\section*{Fermi surface invariance and pinning of the spectral function}

\subsection*{Conventions and premises}

Take the one-band Hubbard model
\begin{equation}
H=\sum_{\mathbf k s}(\epsilon_{\mathbf k}-\mu)\,n_{\mathbf k s}+U\sum_i n_{i\uparrow}n_{i\downarrow}
\end{equation}
at $T=0$, in a paramagnetic, translation-invariant state, with $\hbar=1$. The density $n$ counts both spins per site, $0<n<2$. Green functions and densities of states are per spin, and the band density of states $\rho_0(\epsilon)$ has unit weight. Frequencies are written $z$ (complex), $i\nu$ (imaginary) and $\omega$ (real, meaning $z=\omega+i0$). A prime denotes the derivative with respect to the argument. The chemical potential $\mu_0(n)$ of the free band at the same density is defined by
\begin{equation}\label{eq:mu0}
n=2\int_{-\infty}^{\mu_0}\rho_0(\epsilon)\,d\epsilon .
\end{equation}

\textbf{(A) Locality.} As in dynamical mean-field theory, the self-energy is independent of $\mathbf k$. It is causal,
\begin{equation}\label{eq:causal}
\Sigma(z)=\Sigma_\infty+\int dx\,\frac{\sigma(x)}{z-x},
\end{equation}
with $\Sigma_\infty$ real and $\sigma\ge0$ of finite total weight. The Green function of a level $\epsilon=\epsilon_{\mathbf k}$ is then
\begin{equation}\label{eq:Gk}
G(\epsilon,z)=\frac1{\zeta(z)-\epsilon},\qquad \zeta(z)=z+\mu-\Sigma(z),
\end{equation}
and the local Green function and spectral function are
\begin{equation}\label{eq:Gloc}
G(z)=g(\zeta(z)),\qquad g(\zeta)=\int\frac{\rho_0(\epsilon)\,d\epsilon}{\zeta-\epsilon},\qquad A(\omega)=-\frac1\pi\,\mathrm{Im}\,G(\omega).
\end{equation}

\textbf{(B) Fermi liquid.} For $z\to0$ with $\mathrm{Im}\,z\ge0$,
\begin{equation}\label{eq:FL}
\Sigma(z)=\Sigma(0)+\Bigl(1-\frac1Z\Bigr)z+(c-i\Gamma)z^2+o(z^2),
\end{equation}
with $\Sigma(0)$ and $c$ real, $\Gamma\ge0$ and $Z>0$.

\textbf{(C) Functional.} $\Sigma$ is the derivative of the Luttinger--Ward functional per site $\Phi[G]$, the sum of closed skeleton diagrams built from $U$ and the local $G$. To first order in a change of $G$, a frequency shift included,
\begin{equation}\label{eq:Phi}
\delta\Phi=2\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\Sigma(i\nu)\,\delta G(i\nu).
\end{equation}

\textbf{(D) Band.} $\rho_0$ is bounded and vanishes outside a finite interval. It is continuous and positive at $\mu_0$.

Abbreviations: $\tilde\mu=\mu-\Sigma(0)$ and $\xi=\epsilon-\tilde\mu$.

\subsection*{Problem 1. Quasiparticles and their mass}

From (A) and (B), show that $Z\le1$ and that $\Sigma'(i\nu)$ is bounded. Find the Fermi surface, the quasiparticle energy and width, and the mass ratio $m^*/m$.

\paragraph{Solution.} By \eqref{eq:causal}, $\mathrm{Im}\,\Sigma\le0$ in the upper half-plane, so $\mathrm{Im}\,\zeta(z)\ge\mathrm{Im}\,z$ there. On the imaginary axis,
\begin{equation}
-\frac{\mathrm{Im}\,\Sigma(i\nu)}{\nu}=\int\frac{\sigma(x)\,dx}{x^2+\nu^2}.
\end{equation}
Let $\nu\to0^+$ and compare with \eqref{eq:FL}; then differentiate \eqref{eq:causal} and take the modulus under the integral:
\begin{equation}\label{eq:bound}
\frac1Z-1=\int\frac{\sigma(x)\,dx}{x^2}\ge0,\qquad
|\Sigma'(i\nu)|\le\int\frac{\sigma(x)\,dx}{x^2+\nu^2}\le\frac1Z-1 .
\end{equation}
Next insert \eqref{eq:FL} in \eqref{eq:Gk}:
\begin{equation}\label{eq:Ginv}
G(\epsilon,z)^{-1}=\frac zZ-\xi-(c-i\Gamma)z^2+o(z^2).
\end{equation}
Solved order by order in $\xi$, the right side vanishes at
\begin{equation}
z=Z\xi+Z^3(c-i\Gamma)\xi^2+o(\xi^2).
\end{equation}
To leading order the peak has weight $Z$, energy $E=Z\xi$ and half-width $Z^3\Gamma\xi^2$. Width over energy tends to zero with $\xi$. The Fermi surface, where $E=0$, is
\begin{equation}\label{eq:FS}
\epsilon_{\mathbf k}=\tilde\mu .
\end{equation}
At a point of it with $\nabla\epsilon_{\mathbf k}\ne0$, define $m^*/m$ as band velocity over quasiparticle velocity. Since $Z$ and $\tilde\mu$ are independent of $\mathbf k$, $\nabla E=Z\nabla\epsilon_{\mathbf k}$, and
\begin{equation}\label{eq:mass}
\frac{m^*}{m}=\Bigl(\frac{dE}{d\epsilon}\Bigr)^{-1}=\frac1Z
\end{equation}
at every such point. It remains to determine $\tilde\mu$.

\subsection*{Problem 2. The jump in the occupation}

Write the occupation per spin $f(\epsilon)$ of a level as an integral over imaginary frequency. Show that it drops by $Z$ at $\epsilon=\tilde\mu$.

\paragraph{Solution.} $G(\epsilon,z)$ is a superposition of poles $1/(z-x)$ with unit total weight, and $f$ is the weight at $x<0$. For one pole, with $\theta$ the unit step,
\begin{equation}
\frac12+\frac1\pi\int_0^\infty d\nu\,\mathrm{Re}\,\frac1{i\nu-x}=\frac12-\frac12\,\mathrm{sgn}\,x=\theta(-x).
\end{equation}
Superposing gives, for $\xi\ne0$,
\begin{equation}\label{eq:occ}
f(\epsilon)=\frac12+\frac1\pi\int_0^\infty d\nu\,\mathrm{Re}\,G(\epsilon,i\nu).
\end{equation}
Split off $G_{\rm qp}=1/(i\nu/Z-\xi)$. By \eqref{eq:Ginv}, the difference $G-G_{\rm qp}$ is $G\,G_{\rm qp}$ times a term of order $\nu^2$. Since $|G|\le1/\nu$ and $|G_{\rm qp}|\le Z/\nu$, it is bounded at small $\nu$, uniformly in $\xi$. At large $\nu$ its real part is of order $1/\nu^2$. By dominated convergence its integral is continuous at $\xi=0$. The part split off gives
\begin{equation}
\frac1\pi\int_0^\infty\frac{-\xi\,d\nu}{\nu^2/Z^2+\xi^2}=-\frac Z2\,\mathrm{sgn}\,\xi .
\end{equation}
Hence
\begin{equation}\label{eq:jump}
f(\tilde\mu-0)-f(\tilde\mu+0)=Z .
\end{equation}
The occupation jumps on the surface \eqref{eq:FS}.

\subsection*{Problem 3. Counting the electrons}

Show that
\begin{equation}\label{eq:count}
\frac n2=\int_{-\infty}^{\tilde\mu}\rho_0(\epsilon)\,d\epsilon+I,\qquad
I=\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,G(i\nu)\,\Sigma'(i\nu).
\end{equation}
$I$ is called the Luttinger integral.

\paragraph{Solution.} From $\partial_zG^{-1}=1-\Sigma'$,
\begin{equation}
G(\epsilon,z)=\partial_z\ln G(\epsilon,z)^{-1}+G(\epsilon,z)\,\Sigma'(z).
\end{equation}
On the imaginary axis $\partial_z=-i\partial_\nu$. The real part of the first term is therefore $\partial_\nu\varphi$, where $\varphi(\nu)=\arg G(\epsilon,i\nu)^{-1}$.

For $\nu>0$ we have $\mathrm{Im}\,G^{-1}\ge\nu$, so $\varphi$ stays in $(0,\pi)$ and cannot wind. At large $\nu$, $\varphi\to\pi/2$. For $\nu\to0^+$, (B) makes $G^{-1}$ tend to the real number $-\xi$, so $\varphi\to\pi\theta(\xi)$. The first term thus contributes $\tfrac12-\theta(\xi)$ to \eqref{eq:occ}, and
\begin{equation}\label{eq:level}
f(\epsilon)=\theta(\tilde\mu-\epsilon)+J(\epsilon),\qquad
J(\epsilon)=\frac1\pi\,\mathrm{Re}\int_0^\infty d\nu\,G(\epsilon,i\nu)\,\Sigma'(i\nu).
\end{equation}
Integrate with $\rho_0(\epsilon)$. The double integral converges absolutely: at small $\nu$, $\Sigma'$ is bounded and $\int\rho_0|G|\,d\epsilon$ grows at most logarithmically by (D); at large $\nu$, $G\Sigma'$ is of order $1/\nu^3$. As $\Sigma'$ is independent of $\epsilon$, the $\epsilon$ integral produces the local $G$. Both factors turn into their complex conjugates under $\nu\to-\nu$, which gives \eqref{eq:count}.

By \eqref{eq:jump} and \eqref{eq:level}, $J$ rises by $1-Z$ across $\tilde\mu$. For $Z<1$ it therefore cannot vanish level by level.

\subsection*{Problem 4. The Luttinger integral vanishes}

(a) Derive $I=0$ from (A)--(D). (b) Verify it directly for the second-order skeleton self-energy $\Sigma_2(\tau)=-U^2G(\tau)^2G(-\tau)$, where $\tau$ is imaginary time and $G(i\nu)=\int d\tau\,e^{i\nu\tau}G(\tau)$.

\paragraph{Solution.} (a) Replace $G(i\nu)$ by $G(i\nu+i\eta)$ on every line of a diagram of $\Phi$. Each vertex has two incoming and two outgoing lines, so a common shift leaves its frequency conservation intact. At $T=0$ the frequencies are integrated over the whole axis, and a change of variables removes $\eta$. Hence $\delta\Phi=0$.

Now evaluate the same change with \eqref{eq:Phi}, moving the shift onto $\Sigma$:
\begin{equation}
\begin{aligned}
0&=2\int\frac{d\nu}{2\pi}\,\Sigma(i\nu)\,\bigl[G(i\nu+i\eta)-G(i\nu)\bigr]+o(\eta)\\
&=2\int\frac{d\nu}{2\pi}\,\bigl[\Sigma(i\nu-i\eta)-\Sigma(i\nu)\bigr]\,G(i\nu)+o(\eta)\\
&=-2i\eta\,I+o(\eta).
\end{aligned}
\end{equation}
The last step uses (B): $\Sigma(i\nu)$ is continuous through $\nu=0$, and its derivative is bounded by \eqref{eq:bound}, so the origin adds no separate term. Thus
\begin{equation}\label{eq:Izero}
I=0 .
\end{equation}

(b) $\Sigma_2'(i\nu)$ is the Fourier transform of $\tau\Sigma_2(\tau)$. By Parseval's theorem,
\begin{equation}
I_2=\int_{-\infty}^{\infty}d\tau\,\tau\,\Sigma_2(\tau)\,G(-\tau)
=-U^2\int_{-\infty}^{\infty}d\tau\,\tau\,\bigl[G(\tau)G(-\tau)\bigr]^2=0,
\end{equation}
because the integrand is odd. No particle--hole symmetry was used.

\subsection*{Problem 5. Invariance of the Fermi surface}

Determine $\tilde\mu$ at given $n$, and compare the Fermi surface with that at $U=0$.

\paragraph{Solution.} Put \eqref{eq:Izero} in \eqref{eq:count} and subtract half of \eqref{eq:mu0}:
\begin{equation}
\int_{\mu_0}^{\tilde\mu}\rho_0(\epsilon)\,d\epsilon=0 .
\end{equation}
The integrand is non-negative, and by (D) it is positive near $\mu_0$. The limits must coincide. Since $\Sigma(0)$ is real,
\begin{equation}\label{eq:Lutt}
\boxed{\;\mu-\mathrm{Re}\,\Sigma(0)=\mu_0(n)\;}
\end{equation}
This is Luttinger's theorem for a local self-energy. With \eqref{eq:FS}, the Fermi surface is $\epsilon_{\mathbf k}=\mu_0(n)$, that of the free band at the same density, in shape as well as in volume. Locality makes the surface a level set of $\epsilon_{\mathbf k}$, and the electron count selects the level. At fixed $n$, a change of $U$ moves $\mu$ and $\Sigma(0)$ by the same amount.

\subsection*{Problem 6. Pinning of the spectral function}

(a) Find $A(0)$. (b) Explain why $Z$ drops out. (c) Test the role of locality: at fixed $\mu$ and $\Sigma(z)$, add to the self-energy a term $\lambda(\epsilon_{\mathbf k}-\mu_0)$ with $\lambda>-1$.

\paragraph{Solution.} (a) Write $\zeta=\zeta_1+i\zeta_2$, with $\zeta_2>0$ for $\mathrm{Im}\,z>0$. From \eqref{eq:Gloc},
\begin{equation}\label{eq:Poisson}
-\frac1\pi\,\mathrm{Im}\,G(z)=\int d\epsilon\,\rho_0(\epsilon)\,\frac1\pi\,\frac{\zeta_2}{(\epsilon-\zeta_1)^2+\zeta_2^2}.
\end{equation}
This is an average of $\rho_0$ over a normalised Lorentzian, so $A(\omega)$ cannot exceed the supremum of $\rho_0$. As $z\to0$, the width $\zeta_2$ tends to zero by (B), and the centre $\zeta_1$ tends to $\mu_0$ by \eqref{eq:Lutt}. Since $\rho_0$ is bounded, and continuous at $\mu_0$,
\begin{equation}\label{eq:pin}
\boxed{\;A(0)=\rho_0(\mu_0)\;}
\end{equation}
This holds at $T=0$ for every $U$ at which (A)--(D) hold.

(b) The density of quasiparticle levels at the Fermi energy is
\begin{equation}
\rho^*=\int d\epsilon\,\rho_0(\epsilon)\,\delta\bigl(Z(\epsilon-\mu_0)\bigr)=\frac{\rho_0(\mu_0)}{Z}=\frac{m^*}{m}\,\rho_0(\mu_0).
\end{equation}
Each level enters $A$ with weight $Z$. In $A(0)=Z\rho^*$ the compression of the levels cancels the loss of weight.

(c) The inverse Green function becomes $\zeta-\mu_0-(1+\lambda)(\epsilon-\mu_0)$. The Fermi surface is unchanged, but now $E=Z(1+\lambda)(\epsilon-\mu_0)$ and
\begin{equation}
G(z)=\frac1{1+\lambda}\,g\Bigl(\mu_0+\frac{\zeta-\mu_0}{1+\lambda}\Bigr).
\end{equation}
Repeating (a) and \eqref{eq:mass},
\begin{equation}
A(0)=\frac{\rho_0(\mu_0)}{1+\lambda},\qquad \frac{m^*}{m}=\frac1{Z(1+\lambda)}.
\end{equation}
An unchanged Fermi surface without locality thus implies neither \eqref{eq:pin} nor \eqref{eq:mass}.

\subsection*{Problem 7. The Bethe lattice}

Take the Bethe lattice with coordination number $q\to\infty$ and hopping $t/\sqrt q$; set $D=2t$. Find $g$, $\rho_0$, $\mu_0(n)$ and the pinned value $A(0)$.

\paragraph{Solution.} There is no wave vector here, and $\epsilon$ labels the eigenstates of the hopping. The derivations of \eqref{eq:Lutt} and \eqref{eq:pin} use the band through $\rho_0$, so they carry over for a state with equivalent sites. The Fermi surface is read as the level $\epsilon=\mu_0$, and $m^*/m$ as $(dE/d\epsilon)^{-1}$.

Removing a site disconnects $q$ branches. For $q\to\infty$ the end site of each branch has the Green function $g$ of the full lattice, and each branch adds $(t^2/q)\,g$ to the energy of the removed site. Hence
\begin{equation}
g=\frac1{\zeta-D^2g/4}.
\end{equation}
For $\mathrm{Im}\,\zeta>0$, the root that decays as $1/\zeta$ is
\begin{equation}\label{eq:g}
g(\zeta)=\frac2{D^2}\Bigl(\zeta-i\sqrt{D^2-\zeta^2}\Bigr),
\end{equation}
with the principal square root. At $\zeta=\epsilon+i0$ its imaginary part gives
\begin{equation}\label{eq:semi}
\rho_0(\epsilon)=\frac2{\pi D^2}\sqrt{D^2-\epsilon^2}\quad(|\epsilon|\le D),
\end{equation}
and zero outside. So $D$ is the half-bandwidth, and (D) holds for $0<n<2$. With $x_0=\mu_0/D$, equations \eqref{eq:mu0} and \eqref{eq:pin} become
\begin{equation}
n=1+\frac2\pi\Bigl(x_0\sqrt{1-x_0^2}+\arcsin x_0\Bigr),\qquad
A(0)=\frac2{\pi D}\sqrt{1-x_0^2}.
\end{equation}
For example, $n=0.5$ gives $\mu-\Sigma(0)=-0.404\,D$ and $A(0)=0.582/D$, whatever the value of $U$ in the Fermi liquid.

\subsection*{Problem 8. Half filling}

On the Bethe lattice take $\mu=U/2$ and a particle--hole symmetric state. (a) Find $A(0)$ from (A) alone. (b) Add (B), and show that (C) is not needed. (c) Find $A(\omega)$ to order $\omega^2$.

\paragraph{Solution.} (a) The lattice is bipartite. Exchanging creation and annihilation operators, with opposite signs on the two sublattices, leaves $H$ invariant at $\mu=U/2$ and sends $n$ to $2-n$. In a symmetric state $n=1$, so $\mu_0=0$, and $G(\epsilon,z)=-G(-\epsilon,-z)$. By \eqref{eq:Gk},
\begin{equation}
S(z)\equiv\Sigma(z)-\frac U2=-S(-z).
\end{equation}
Together with $S(z^*)=S(z)^*$ this makes $S(i\nu)$ purely imaginary. Thus $\zeta(i\nu)=iy(\nu)$ with $y\ge\nu$ for $\nu>0$, and \eqref{eq:g} gives
\begin{equation}\label{eq:Gim}
G(i\nu)=-\frac{2i}{D^2}\Bigl(\sqrt{D^2+y^2}-y\Bigr).
\end{equation}
Suppose $y$ has a limit $y_0$, finite or infinite, as $\nu\to0^+$. Then $y_0=-\mathrm{Im}\,\Sigma(i0^+)$, and
\begin{equation}\label{eq:A0y}
A(0)=\frac2{\pi D}\Biggl(\sqrt{1+\frac{y_0^2}{D^2}}-\frac{y_0}{D}\Biggr).
\end{equation}
The bracket falls monotonically from $1$ at $y_0=0$ to $0$ as $y_0\to\infty$.

(b) Under (B), $S(0)$ is real. It is also the limit of imaginary values, so $S(0)=0$ and $y_0=0$. Therefore
\begin{equation}\label{eq:half}
\boxed{\;\Sigma(0)=\mu=\frac U2,\qquad G(i0^+)=-\frac{2i}{D},\qquad A(0)=\frac2{\pi D}\;}
\end{equation}
Moreover $G(i\nu)$ is imaginary and $\Sigma'(i\nu)=-i\partial_\nu S(i\nu)$ is real. Then $\mathrm{Re}\,(G\Sigma')=0$, and $I=0$ follows from the symmetry without (C).

(c) A term $cz^2$ would be real on the imaginary axis, so $c=0$ and $\zeta=\omega/Z+i\Gamma\omega^2+o(\omega^2)$. By \eqref{eq:g},
\begin{equation}
A(\omega)=\frac2{\pi D^2}\Bigl(\mathrm{Re}\sqrt{D^2-\zeta^2}-\mathrm{Im}\,\zeta\Bigr).
\end{equation}
Expanding the root,
\begin{equation}\label{eq:width}
A(\omega)=\frac2{\pi D}\Bigl[1-\frac{\omega^2}{w^2}+o(\omega^2)\Bigr],\qquad
\frac1{w^2}=\frac1{2Z^2D^2}+\frac\Gamma D .
\end{equation}
The curvature scale obeys $w\le\sqrt2\,ZD$. As $Z$ decreases to zero, $w$ therefore tends to zero while $A(0)$ stays fixed.

\subsection*{Problem 9. The half-filled Bethe lattice with a model self-energy}

In the setting of Problem 8, assume the model form
\begin{equation}\label{eq:model}
S(z)=\frac{U^2}{4}\,\frac{z}{z^2+ibz-\Omega^2}\qquad(\mathrm{Im}\,z>0),
\end{equation}
with $U>0$ and free parameters $\Omega\ge0$, $b\ge0$. The results below belong to this model.

(a) For $\Omega>0$, check (A) and (B), and find $Z$ and $\Gamma$. (b) For $\Omega>0$ and $b=0$, bound the extent and weight of the central band. (c) Find $A(0)$ for $\Omega=0$. (d) Evaluate for the assumed values $D=2$ eV, $\Omega=1$ eV and $b=0.5$ eV, at $U=2$, $4$ and $6$ eV.

\paragraph{Solution.} (a) Write $S=(U^2/4)/(z+ib-\Omega^2/z)$. In the upper half-plane the denominator has a positive imaginary part, so $S$ is analytic with $\mathrm{Im}\,S<0$. At large $z$, $S\simeq U^2/(4z)$. By the Herglotz representation theorem, \eqref{eq:causal} holds with total weight $U^2/4$. At small $z$,
\begin{equation}
S(z)=-\frac{U^2}{4\Omega^2}\,z-i\,\frac{U^2b}{4\Omega^4}\,z^2+O(z^3).
\end{equation}
This is (B), with
\begin{equation}\label{eq:Zmodel}
\frac{m^*}{m}=\frac1Z=1+\frac{U^2}{4\Omega^2},\qquad \Gamma=\frac{U^2b}{4\Omega^4}.
\end{equation}
$S(i\nu)$ is imaginary, so \eqref{eq:half} applies for all $U$, $b$ and $\Omega>0$.

(b) For $b=0$, $\zeta$ is real on the real axis, and \eqref{eq:Poisson} gives $A(\omega)=\rho_0(\zeta(\omega))$ with
\begin{equation}
\zeta(\omega)=\omega+\frac{U^2}{4}\,\frac{\omega}{\Omega^2-\omega^2},\qquad
\zeta'(\omega)=1+\frac{U^2}{4}\,\frac{\Omega^2+\omega^2}{(\Omega^2-\omega^2)^2}.
\end{equation}
The poles at $\pm\Omega$ cut the axis into three intervals. In each, $\zeta$ rises from $-\infty$ to $\infty$, so there are three bands. The central one covers $|\omega|<\omega_c$, where $\zeta(\omega_c)=D$ and $0<\omega_c<\Omega$. For $0<|\omega|<\Omega$ we have $\zeta'>1/Z$. Hence $\omega_c<ZD$, and the central weight obeys
\begin{equation}\label{eq:W}
W=\int_{-\omega_c}^{\omega_c}\rho_0(\zeta(\omega))\,d\omega=\int_{-D}^{D}\frac{\rho_0(\epsilon)\,d\epsilon}{\zeta'(\omega(\epsilon))}<Z .
\end{equation}
By symmetry each side band carries $(1-W)/2$. As $\Omega\to0$ at fixed $U$, the quantities $Z$, $\omega_c$ and $W$ tend to zero while $A(0)$ stays at $2/(\pi D)$.

(c) At $\Omega=0$, (A) and the symmetry survive, but (B) fails. For $b>0$, $S=U^2/[4(z+ib)]$ and $y_0=U^2/(4b)$. By \eqref{eq:A0y}, $A(0)$ lies below the pinned value.

For $b=0$ as well, $S=U^2/(4z)$ has a pole at the origin, so $y_0=\infty$ and $A(0)=0$. The spectrum is confined to $|\omega-U^2/(4\omega)|\le D$. Its inner edges solve $\omega^2+D|\omega|-U^2/4=0$, which leaves a gap
\begin{equation}
E_g=\sqrt{D^2+U^2}-D .
\end{equation}
Along $b=0$, therefore, $A(0)$ jumps from $2/(\pi D)$ to zero at the point $\Omega=0$ where the model becomes an insulator.

(d) First set $\Omega=0$, at $U=2$ eV. With $b=0.5$ eV, $y_0=2$ eV and $A(0)=0.132$ eV$^{-1}$. With $b=0$, the gap is $E_g=0.828$ eV.

Now take the Fermi liquid, $\Omega=1$ eV. In the table, $Z$, $m^*/m$ and $A(0)$ follow from \eqref{eq:Zmodel} and \eqref{eq:A0y} and are independent of $b$. The scale $w$ is \eqref{eq:width} at $b=0.5$ eV. The edge $\omega_c$ and the weight $W$ of \eqref{eq:W} refer to $b=0$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$U$ (eV) & $Z$ & $m^*/m$ & $w$ (eV) & $\omega_c$ (eV) & $W$ & $A(0)$ (eV$^{-1}$)\\
\hline
2 & 0.500 & 2 & 1.15 & 0.689 & 0.374 & 0.318\\
4 & 0.200 & 5 & 0.492 & 0.358 & 0.184 & 0.318\\
6 & 0.100 & 10 & 0.260 & 0.193 & 0.0974 & 0.318\\
\hline
\end{tabular}
\end{center}

From the first row to the last the mass grows by a factor of $5$, and the central peak loses width and weight. In every row the Fermi level stays at $\epsilon=\mu_0=0$, the mass ratio is $1/Z$, and the height of the peak is that of the free half-filled Bethe lattice,
\begin{equation}
A(0)=\rho_0(0)=\frac2{\pi D}=0.318\ \mathrm{eV}^{-1}.
\end{equation}

The spectra all start from the same height $2/(\pi D)$ at $\omega=0$, while with growing $U$ the central peak narrows and its lost weight appears in a side band that moves outward. The curves show $A(\omega)$ for the free band and for the model \eqref{eq:model} at $U=2$, $4$ and $6$ eV, with $D=2$ eV, $\Omega=1$ eV and $b=0.5$ eV held fixed. Since $A$ is even in $\omega$, only $\omega\ge0$ is drawn.

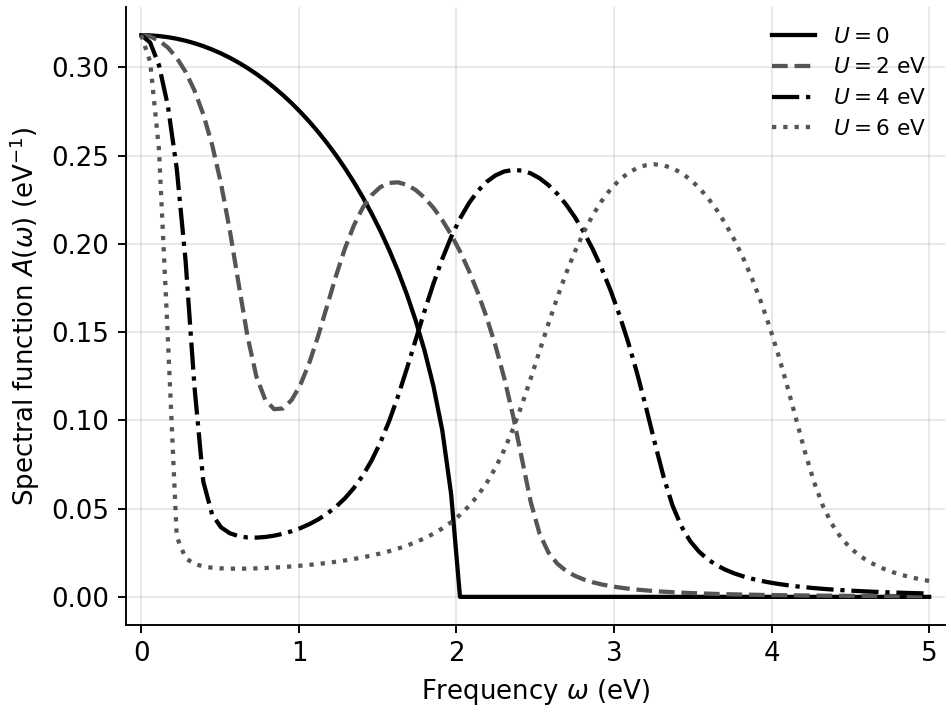

